Dear colleague,

The vapour that leaves your laser-heated silver surface is colder and thinner than the surface temperature suggests. The problem below shows by how much, and the solution needs three flux balances.

**Problem**

A plane, resting silver surface is held at $T_s$ = 3200 K and evaporates steadily along its outward normal $x$. The atomic mass is $m$ = 107.87 amu. The saturated vapour density at $T_s$ is an assumed model parameter, $n_s$ = 4 × 10²⁵ m⁻³. The vapour is an ideal monatomic gas without internal excitation, every returning atom sticks, and the flow leaves the Knudsen layer at Mach 1. Find the temperature $T$, density $n$ and velocity $u$ behind the layer, the fraction of emitted atoms that return, the net mass flux and the pressure on the surface.

**Solution**

*Distributions.* Let $w=\sqrt{2k_BT/m}$, $w_s=\sqrt{2k_BT_s/m}$ and $s=u/w$. Behind the layer the gas is a drifting Maxwellian,

$$f_1=\frac{n}{\pi^{3/2}w^3}\exp\left[-\frac{(v_x-u)^2+v_y^2+v_z^2}{w^2}\right].$$

At the surface, Anisimov's trial distribution has two halves. For $v_x>0$ it is the Maxwellian with $n_s$, $T_s$ and no drift; for $v_x<0$ it is $\beta f_1$, with $\beta$ unknown. Here $n_s$ is the density of the full Maxwellian, of which the surface emits the outward half.

*Fluxes.* Define

$$J_k=\int_0^\infty y^k e^{-(y+s)^2}\,dy .$$

Collisions conserve number, momentum and energy, so each flux at the surface equals the flux behind the layer:

$$\frac{n_sw_s}{2\sqrt\pi}-\frac{\beta nwJ_1}{\sqrt\pi}=nws,$$

$$\frac{n_smw_s^2}{4}+\frac{\beta nmw^2J_2}{\sqrt\pi}=nmw^2\left(s^2+\tfrac12\right),$$

$$\frac{n_smw_s^3}{2\sqrt\pi}-\frac{\beta nmw^3(J_3+J_1)}{2\sqrt\pi}=nmw^3\left(\frac{s^3}{2}+\frac{5s}{4}\right).$$

The returning atoms add to the momentum flux because both $v_x$ and their momentum are negative.

*Elimination.* Integrating the derivative of $y^2e^{-(y+s)^2}$ from 0 to $\infty$ gives zero, hence $J_3=J_1-sJ_2$. Write $\nu=n/n_s$, $\tau=\sqrt{T/T_s}=w/w_s$, $a=\beta J_1/\sqrt\pi$ and $b=\beta J_2/\sqrt\pi$. The balances become

$$\frac{1}{2\sqrt\pi}=\nu\tau(s+a),\qquad \frac14=\nu\tau^2\left(s^2+\tfrac12-b\right),$$

$$\frac{1}{2\sqrt\pi}=\nu\tau^3\left[(s+a)+\frac s2\left(s^2+\tfrac12-b\right)\right].$$

Inserting the first two into the third removes $\nu$ and $\beta$ together:

$$\tau^2+\frac{\sqrt\pi\,s}{4}\tau-1=0,\qquad \tau=\sqrt{1+\frac{\pi s^2}{64}}-\frac{\sqrt\pi\,s}{8}.$$

The product of the roots is $-1$, so this is the one positive root. Dividing the first balance by the second gives $\beta$, and the first then gives $\nu$:

$$\beta=\frac{\tau(2s^2+1)-\sqrt\pi\,s}{J_1+2\tau J_2/\sqrt\pi},\qquad \nu=\frac{1}{2\sqrt\pi\,\tau(s+a)}.$$

The returning fraction is the backward number flux divided by the emitted one,

$$r=2\sqrt\pi\,\nu\tau a=\frac{a}{s+a}.$$

*Mach 1.* The sound speed is $\sqrt{5k_BT/(3m)}$, so $s=\sqrt{5/6}$ = 0.9129. The substitution $t=y+s$ gives

$$J_1=\tfrac12\left[e^{-s^2}-\sqrt\pi\,s\,\mathrm{erfc}(s)\right],$$

$$J_2=\frac{\sqrt\pi}{4}(1+2s^2)\,\mathrm{erfc}(s)-\frac s2e^{-s^2}.$$

Their values are $J_1$ = 0.05816 and $J_2$ = 0.03407. With $\tau$ = 0.8180 and $\beta$ = 6.286, the jumps are

- $T/T_s=\tau^2$ = 0.669
- $n/n_s=\nu$ = 0.308
- $r$ = 18.4 percent

These ratios depend on $s$ alone; neither $m$, $T_s$ nor $n_s$ enters them.

The Mach number behind the layer, $M=s\sqrt{6/5}$, is varied from 0 to 1 in the plot of $T/T_s$, $n/n_s$ and $r$. All three start at 1, where the vapour is at rest and saturated, and the two jump ratios fall all the way to their Mach 1 values. The returning fraction drops fastest at first, then flattens into a very shallow minimum shortly before Mach 1 and rises slightly to 18.4 percent.

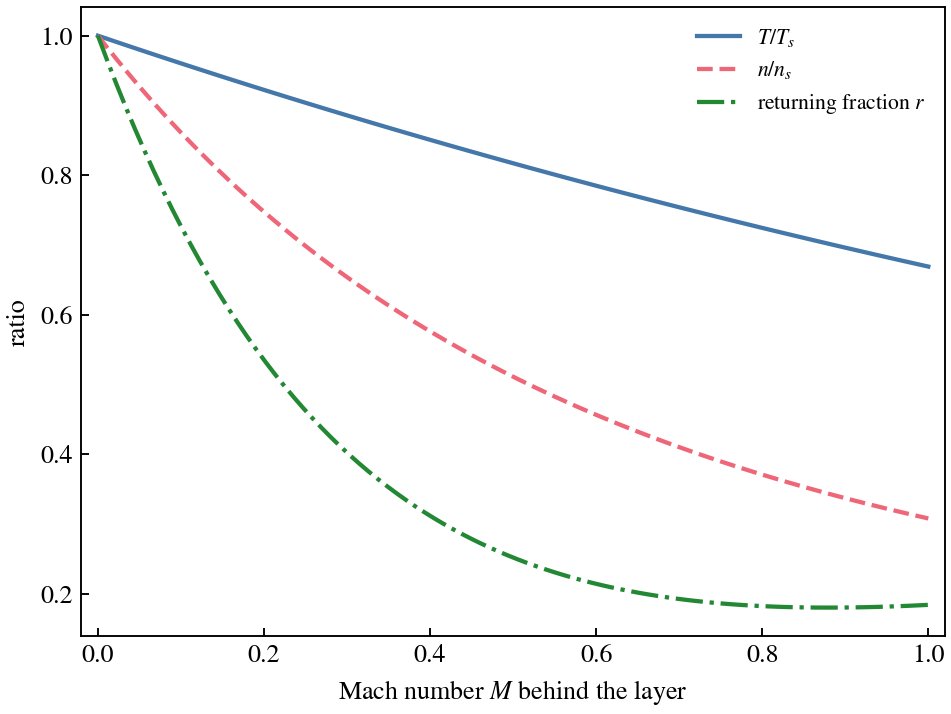

*Your surface.* The temperature is $T$ = 0.669 × 3200 K = 2140 K, and the density is $n$ = 0.308 × 4 × 10²⁵ m⁻³ = 1.23 × 10²⁵ m⁻³. With $m$ = 1.791 × 10⁻²⁵ kg, the velocity is

$$u=\sqrt{\frac{5k_BT}{3m}},$$

which is 524 m/s, since J/kg = m²/s².

The net mass flux $mnu$ has the unit kg × m⁻³ × m/s and equals 1160 kg/(m² s). The surface emits 7.93 × 10²⁷ atoms/(m² s), of which 6.46 × 10²⁷ atoms/(m² s) escape.

The pressure on the surface is the total momentum flux,

$$p=nk_BT+nmu^2=\tfrac83\,nk_BT,$$

or 0.972 MPa. The saturated pressure $n_sk_BT_s$ is 1.77 MPa, so the surface feels 55.0 percent of it.

The density, the fluxes and both pressures scale with the assumed $n_s$ and belong to the model. If you replace $n_s$ at the same $T_s$, multiply them by the ratio of the new value to the old one; $T$, $u$ and $r$ stay as they are.